# Worst-case eye closure from in-band coherent crosstalk

A waveguide with a grating coupler at each end sends a delayed copy of the data to its own receiver. Part of the light is reflected at the output coupler, runs back, is reflected at the input coupler and leaves behind the direct signal. This echo has the signal's carrier frequency, so the photodiode detects its beat with the signal.

**Result.** Let interferers of relative powers $e_i$ share the frequency and polarisation of an ideal on-off-keyed signal, and let

$$S=\sum_{i=1}^{N}\sqrt{e_i}<\tfrac12 .$$

The worst-case eye opening, relative to the clean eye, is $1-2S$. At optimum threshold and fixed noise the power penalty is

$$\Delta=-10\log_{10}(1-2S)\ \text{dB}.$$

## Conventions

- A *mark* is a bit 1 and a *space* is a bit 0. Pulses are rectangular, with slot length $T_b$, and are sampled at the slot centre. The signal field is 1 in a mark and 0 in a space.
- $e_i$ is the power of interferer $i$ in its own mark, divided by the signal power in a mark. Its field is $b_i x_i$, with bit $b_i\in\{0,1\}$ and $x_i=\sqrt{e_i}\,e^{i\varphi_i}$. The phase $\varphi_i$ is measured from the signal carrier.
- The total interfering field is $X=\sum_i b_i x_i$. The photocurrent is $\mathcal R P u$, where $P$ is the received power of a clean mark, $\mathcal R$ the responsivity and $u$ the normalised power:

$$u_1=|1+X|^2\ \text{(mark)},\qquad u_0=|X|^2\ \text{(space)}.$$

- The worst-case opening is $\min u_1-\max u_0$, taken over all interferer bits and phases. A clean eye has opening 1.
- The penalty is the factor by which the transmitted power must rise to restore the clean receiver's performance, expressed in decibels of optical power. Signal and interferers rise together, so every $e_i$ stays fixed.

## The echo between two grating couplers

Let $R_1$ and $R_2$ be the power reflectances of the couplers, seen from inside the waveguide, and $T$ the one-way power transmission of the waveguide. Compared with the direct light, the echo has two more reflections and two more passes. Its relative power and field magnitude are

$$e=R_1R_2T^2,\qquad \rho=\sqrt e=\sqrt{R_1R_2}\,T .$$

For a waveguide of length $L$ and group index $n_g$, the echo is late by $\tau=2n_gL/c$. If $\tau\ge T_b$, the echo sampled in a given slot carries the bit of an earlier slot, so the bits $b_0$ of the signal and $b_1$ of the echo can take all four combinations.

The model system has assumed reflectances $R_1=$ 0.05 and $R_2=$ 0.05, an assumed transmission $T=$ 0.8 and an assumed group index $n_g=$ 4. Its length is 1 cm and its slot length 40 ps. These values give $\tau=$ 267 ps, which exceeds one slot, and $\rho=$ 0.0400. All numbers below belong to this model.

## Route 1: bounds on the field

This route bounds the two levels by the triangle inequality and then shows that the bounds are reached.

**Step 1: highest space.** Each interferer contributes a field of magnitude at most $\sqrt{e_i}$, so

$$|X|\le\sum_i b_i\sqrt{e_i}\le S,\qquad u_0\le S^2 .$$

**Step 2: lowest mark.** The reverse triangle inequality gives

$$|1+X|\ge 1-|X|\ge 1-S .$$

The right-hand side is positive because $S<1/2$. Squaring therefore keeps the order:

$$u_1\ge(1-S)^2 .$$

**Step 3: both bounds are reached.** Set every $b_i=1$ and every $\varphi_i=\pi$. Then $X=-S$, which gives $u_1=(1-S)^2$ in a mark and $u_0=S^2$ in a space. One set of phases serves both levels, so an eye recorded at constant phases can show the full closure.

**Step 4: opening.** The difference of the two extremes is

$$\min u_1-\max u_0=(1-S)^2-S^2=1-2S .$$

The mark falls by $2S-S^2$ and the space rises by $S^2$. The quadratic parts cancel in the sum of these two shifts, so the linear form of the result involves no expansion in small $S$.

**Step 5: threshold.** Let the decision threshold be $\mathcal RPD$. The distances from the worst levels to the threshold, in units of $\mathcal RP$, are

$$m_1=(1-S)^2-D,\qquad m_0=D-S^2 .$$

Their sum is $1-2S$ for every $D$, so the smaller one is at most $(1-2S)/2$. It reaches this value when $m_1=m_0$, that is, at

$$D_{\rm opt}=\frac{(1-S)^2+S^2}{2}=\frac12-S+S^2 .$$

**Step 6: penalty.** Raise the power by a factor $g$ and let the threshold scale with it. The smaller margin becomes $g\,\mathcal RP(1-2S)/2$. The clean receiver has the margin $\mathcal RP/2$. With fixed noise, equal margins restore the clean tolerance to noise:

$$g(1-2S)=1,\qquad \Delta=10\log_{10}g=-10\log_{10}(1-2S).$$

At $S=1/2$ the two worst levels coincide and no finite $g$ separates them. This sets the condition $S<1/2$.

## Route 2: moments over random phases

This route treats the phases as random variables. It finds the edges of the distributions of $u_0$ and $u_1$ from their high moments, and the penalty from an error probability.

Let the $\varphi_i$ be independent and uniform on $[0,2\pi)$, and let $\langle\cdot\rangle$ be the average over them. Take all $b_i=1$ first.

**Step 1: high moments find a maximum.** Let $f\ge0$ be a continuous function of the phases with maximum $F>0$. Then

$$\lim_{n\to\infty}\langle f^n\rangle^{1/n}=F .$$

To prove it, note that $f\le F$ makes the left side at most $F$. For any $0<\delta<F$, continuity gives a set of phases with positive probability $p$ on which $f>F-\delta$. Hence $\langle f^n\rangle^{1/n}\ge p^{1/n}(F-\delta)$, which tends to $F-\delta$. Since $\delta$ can be as small as desired, the limit is $F$.

**Step 2: moments of the space.** The multinomial theorem gives

$$X^n=\sum_{m_1+\dots+m_N=n}\frac{n!}{m_1!\cdots m_N!}\prod_i x_i^{m_i}.$$

Two different products of powers of the $x_i$ are orthogonal under the average, because $\langle e^{i(m-m')\varphi}\rangle=0$ for integers $m\ne m'$. The cross terms of $|X^n|^2$ therefore vanish:

$$A_n=\langle u_0^n\rangle=\sum_m C_m^2,\qquad C_m=\frac{n!}{m_1!\cdots m_N!}\prod_i e_i^{m_i/2}.$$

The $C_m$ are non-negative and add up to $S^n$. There are at most $(n+1)^{N-1}$ of them, since $N-1$ exponents, each between 0 and $n$, fix the last. A sum of squares of non-negative numbers is at most the square of their sum. By the Cauchy–Schwarz inequality it is at least that square divided by the number of terms. So

$$\frac{S^{2n}}{(n+1)^{N-1}}\le A_n\le S^{2n}.$$

The $n$-th root of the denominator tends to 1, and Step 1 yields $\max u_0=S^2$.

**Step 3: moments of the inverse mark.** Step 2 shows that $|X|\le S<1$, so $1+X$ has no zero and $1/u_1$ is continuous. The binomial series converges uniformly in the phases:

$$(1+X)^{-n}=\sum_{k=0}^{\infty}(-1)^k g_kX^k,\qquad g_k=\binom{n+k-1}{k}.$$

Powers of $X$ with different $k$ contain different products of the $x_i$ and are orthogonal too. Therefore

$$B_n=\langle u_1^{-n}\rangle=\sum_{k=0}^{\infty}g_k^2A_k .$$

The upper bound follows from $A_k\le S^{2k}$:

$$B_n\le\sum_k(g_kS^k)^2\le\Big(\sum_k g_kS^k\Big)^2=(1-S)^{-2n}.$$

**Step 4: lower bound.** The numbers $p_k=g_kS^k(1-S)^n$ are non-negative and add up to 1, so they form a probability distribution. Differentiating $\sum_kg_kS^k=(1-S)^{-n}$ with respect to $S$ gives its mean,

$$\sum_k k\,p_k=\frac{nS}{1-S}.$$

Put $K=2nS/(1-S)$, twice the mean. By Markov's inequality the terms with $k\le K$ carry a probability of at least $1/2$. There are at most $K+1$ such terms, and for each of them $A_k\ge S^{2k}/(K+1)^{N-1}$. Cauchy–Schwarz then gives

$$B_n\ge\frac{(1-S)^{-2n}}{(K+1)^{N-1}}\sum_{k\le K}p_k^2\ge\frac{(1-S)^{-2n}}{4(K+1)^N}.$$

Since $K$ grows in proportion to $n$, the $n$-th root of $4(K+1)^N$ tends to 1. Hence $B_n^{1/n}\to(1-S)^{-2}$. This limit is the maximum of $1/u_1$, so

$$\min u_1=(1-S)^2 .$$

**Step 5: other bit patterns.** An interferer in a space drops out of $X$. The same calculation then holds with a smaller sum $S_b=\sum_ib_i\sqrt{e_i}\le S$. Its highest space $S_b^2$ is no higher and its lowest mark $(1-S_b)^2$ is no lower. The pattern with all interferers on is therefore the worst, and the opening is $(1-S)^2-S^2=1-2S$.

For the single echo of the model, the approach to the edge can be followed through $B_n^{-1/n}$:

| $n$ | $B_n^{-1/n}$ |
|---|---|
| 1 | 0.9984 |
| 10 | 0.9846 |
| 100 | 0.9400 |
| 1000 | 0.9245 |
| limit $(1-\rho)^2$ | 0.9216 |

**Step 6: penalty from the error probability.** Add Gaussian noise of fixed standard deviation $\sigma$ to the current. Let the worst levels be $U_1=\mathcal RP(1-S)^2$ and $U_0=\mathcal RPS^2$, with marks and spaces equally likely. At threshold current $J$ the error probability is

$$p_e(J)=\frac14\,\mathrm{erfc}\frac{U_1-J}{\sqrt2\,\sigma}+\frac14\,\mathrm{erfc}\frac{J-U_0}{\sqrt2\,\sigma}.$$

Its derivative is

$$\frac{dp_e}{dJ}=\frac{1}{2\sqrt{2\pi}\,\sigma}\left[e^{-(U_1-J)^2/2\sigma^2}-e^{-(J-U_0)^2/2\sigma^2}\right].$$

This is negative when $J$ lies below the midpoint of the levels and positive above it. The midpoint is thus the optimum, and there

$$p_e=\frac12\,\mathrm{erfc}\frac{U_1-U_0}{2\sqrt2\,\sigma}=\frac12\,\mathrm{erfc}\frac{\mathcal RP(1-2S)}{2\sqrt2\,\sigma}.$$

The function erfc is strictly decreasing, so the clean error probability returns when $P(1-2S)$ equals the clean receiver's power. The power must rise by $1/(1-2S)$, which is again $\Delta=-10\log_{10}(1-2S)$ dB.

## What each route assumes

**Both routes** assume:

- perfect extinction in a space, for signal and interferers;
- equal frequency and polarisation, and a receiver that follows the beat;
- interferer bits that can take every combination with the signal bit;
- noise that is the same in marks and spaces and does not change with power;
- relative powers $e_i$ that stay fixed when the power is raised.

**Route 1** needs no probabilities. Its inequalities hold for any phases, including phases that depend on each other. To turn the bound into the worst case, it needs the configuration $\varphi_i=\pi$ to be accessible. Its penalty compares noise margins and requires no particular noise distribution.

**Route 2** assumes independent, uniform phases, and its orthogonality steps rest on this. It then needs no separate search for the worst phases, since the moments locate the edges. Its penalty assumes Gaussian noise and equally likely bits, and it is the penalty at the worst levels, not an average over the phases.

### Where the difference matters: repeated echoes

Light can make more than one round trip. The echo after $k$ round trips has the field $\rho^ke^{ik\varphi}$, so all echo phases are multiples of one phase $\varphi$. Route 2 does not cover this case. For the first two echoes, for example, $\langle x_1^2x_2^*\rangle=\rho^4$, whereas independent phases would give zero.

The inequalities of Route 1 still apply, with

$$S_\infty=\sum_{k=1}^\infty\rho^k=\frac{\rho}{1-\rho}.$$

For $\tau\ge T_b$ the echoes sampled together come from different slots, so their bits are independent. One possible case has $\varphi=\pi$, the first echo on and all later echoes off. Its levels are $(1-\rho)^2$ and $\rho^2$. The true worst case is at least as bad as this one and no worse than the bound:

$$1-\frac{2\rho}{1-\rho}\le\text{opening}\le1-2\rho .$$

In the model the penalty therefore lies between 0.362 dB and 0.378 dB.

## Numbers for the coupler pair

With the first echo alone, $S=\rho$:

| Quantity | Value |
|---|---|
| echo power relative to the signal | −28.0 dB |
| lowest mark $(1-\rho)^2$ | 0.922 |
| highest space $\rho^2$ | 0.00160 |
| opening $1-2\rho$ | 0.920 |
| optimum threshold $D_{\rm opt}$ | 0.462 |
| penalty $\Delta$ | 0.362 dB |

**Tuning into the worst phase.** Take $\tau$ and the reflection phases as constant over a small range of laser frequency. The echo phase then changes by $2\pi\tau\,\delta\nu$ in magnitude when the frequency changes by $\delta\nu$. A sweep of width $1/\tau=$ 3.75 GHz covers a full turn and so passes through $\varphi=\pi$.

**Threshold left at half the clean mark.** If $D=1/2$, the mark margin is $(1-S)^2-1/2$ and the space margin is $1/2-S^2$. The mark margin is smaller by $2S(1-S)$ and sets the tolerance to noise. Relative to the clean margin $1/2$ it is $1-4S+2S^2$, so the penalty becomes

$$\Delta_{1/2}=-10\log_{10}(1-4S+2S^2)\ \text{dB},\qquad S<1-\tfrac{1}{\sqrt2}.$$

In the model this is 0.741 dB instead of 0.362 dB.

**Orthogonal polarisation.** If the echo arrives with its polarisation orthogonal to the signal's, the beat vanishes and the powers add. The lowest mark is then 1, with the echo off, and the highest space is $e$. The opening is $1-e$, and the penalty in the model is 0.00695 dB. The coherent closure is larger because it contains $\sqrt e$ in place of $e$.

Step 6 of Route 1 gives the penalty at optimum threshold, plotted here for a single echo against its relative power $e$, together with the penalties for a threshold left at half the clean mark and for orthogonal polarisation. All three are taken at fixed noise, and the vertical line marks the model at −28.0 dB. As the echo grows, the penalty rises fastest with the threshold left at half the clean mark, while for orthogonal polarisation it stays small over the whole range.

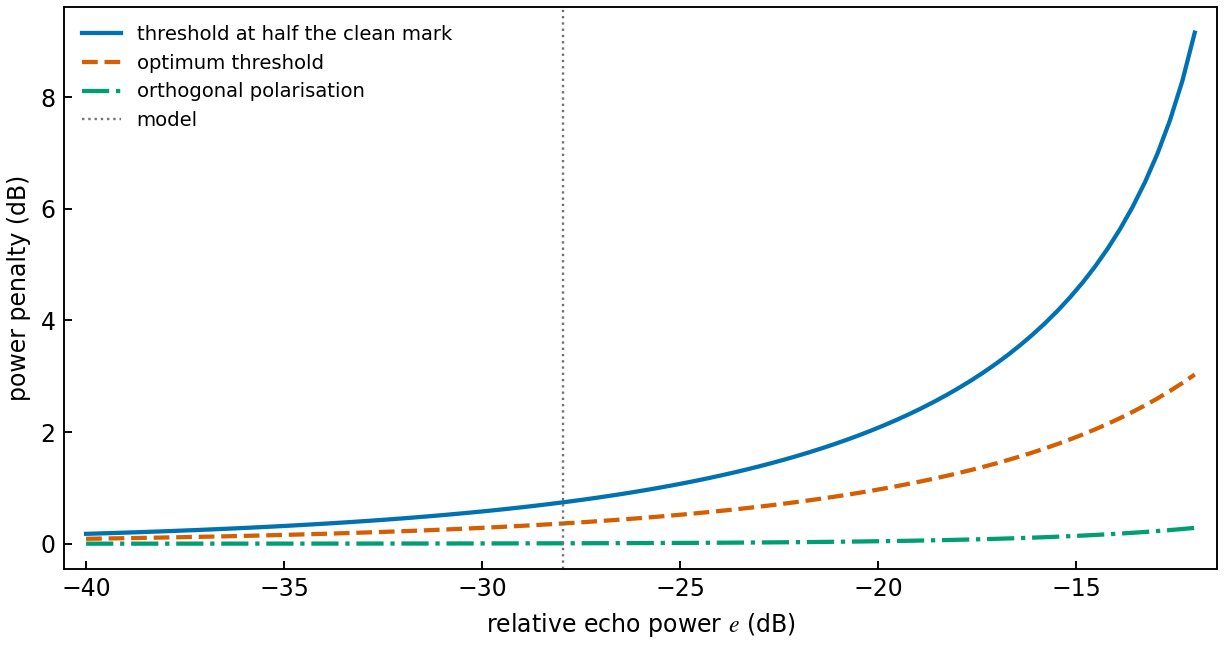

**Echo within the same slot.** If $\tau<T_b/2$, the echo sampled at the slot centre carries the same bit as the signal. A space stays dark and the lowest mark is $(1-\rho)^2$. The first echo then leaves an opening of $(1-\rho)^2$, which exceeds $1-2\rho$ by $\rho^2$.

## Crosstalk budget

Solving the penalty formula for $S$ gives the largest permitted field sum:

$$S_{\max}=\frac{1-10^{-\Delta/10}}{2}.$$

A budget of 1 dB allows $S_{\max}=$ 0.103. For a single echo between two equal couplers, $S=RT$, so the reflectance may reach $R=S_{\max}/T=$ 0.129 at the assumed transmission.

For $N$ equal interferers with independent phases, each may have the relative power $e=(S_{\max}/N)^2$:

| $N$ | permitted level of each interferer |
|---|---|
| 1 | −19.8 dB |
| 2 | −25.8 dB |
| 4 | −31.8 dB |
| 8 | −37.8 dB |

Each doubling of $N$ lowers the permitted level by $20\log_{10}2=$ 6.02 dB, because the fields, and not the powers, add in the worst case. The total interfering power $Ne=S_{\max}^2/N$ thus falls as the number of interferers grows.